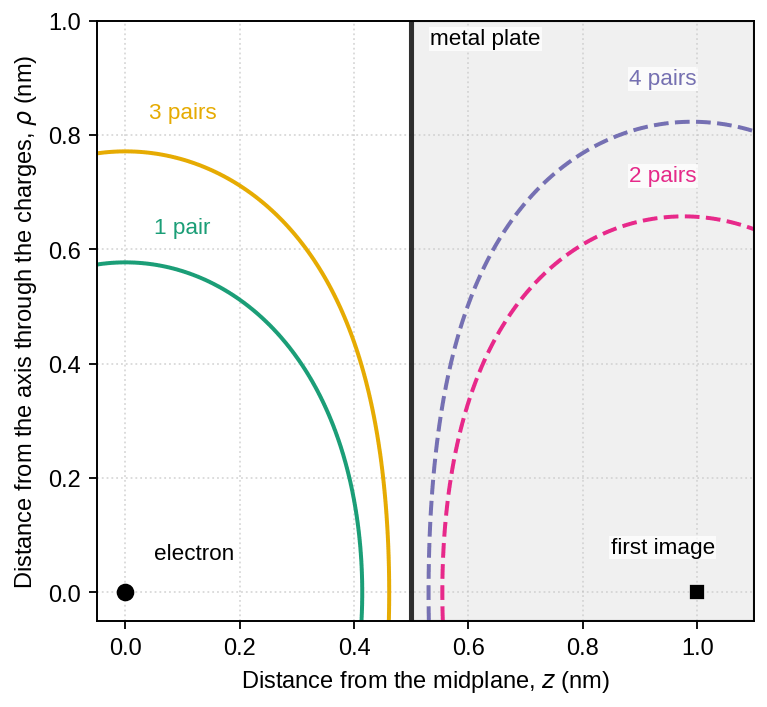

**Figure 1.** Zero-potential contours for a point electron midway between ideal grounded plates at $z=\pm d/2$, with $d=1$ nm and a uniform dielectric in the gap. Each contour includes the electron and its nearest $N$ pairs of image charges, with $N$ given by the label. Pair $n$ lies at $z=\pm nd$; each member carries $(-1)^n$ times the electron's charge. Only the right plate is shown. Contours in the grey region belong to the image construction, not to the field inside the metal.

The electron and the first image alone would make the right plate an exact equipotential at zero. Completing the first pair adds an image at $z=-d$, which has no partner across this plate, and the contour moves into the gap. The second pair supplies that partner but leaves a new unpaired charge at $z=-2d$, now of the electron's own sign, so the contour crosses to the other side of the plate. The third and fourth pairs repeat the alternation with smaller displacements. Because the unpaired charge lies $(N+\tfrac12)d$ from the plate, the displacement on the axis should scale roughly as $1/(N+\tfrac12)$. The two-pair contour meets the axis about 0.055 nm beyond the plate; multiplying this by $2.5/4.5$ predicts the four-pair displacement, which can be checked at the foot of the other dashed curve. By the same scaling, an error of 0.01 nm requires about 14 pairs.

Away from the axis, convergence is slower still. Every contour eventually bends away from the plate, and the maximum heights of the four curves show how little radial range each added pair gains. Between grounded plates, the electron's true potential falls off essentially as $e^{-\pi\rho/d}$, whereas the potential left by truncation is nearly uniform for $\rho\ll Nd$. The radius at which the two become comparable therefore grows only logarithmically at large $N$.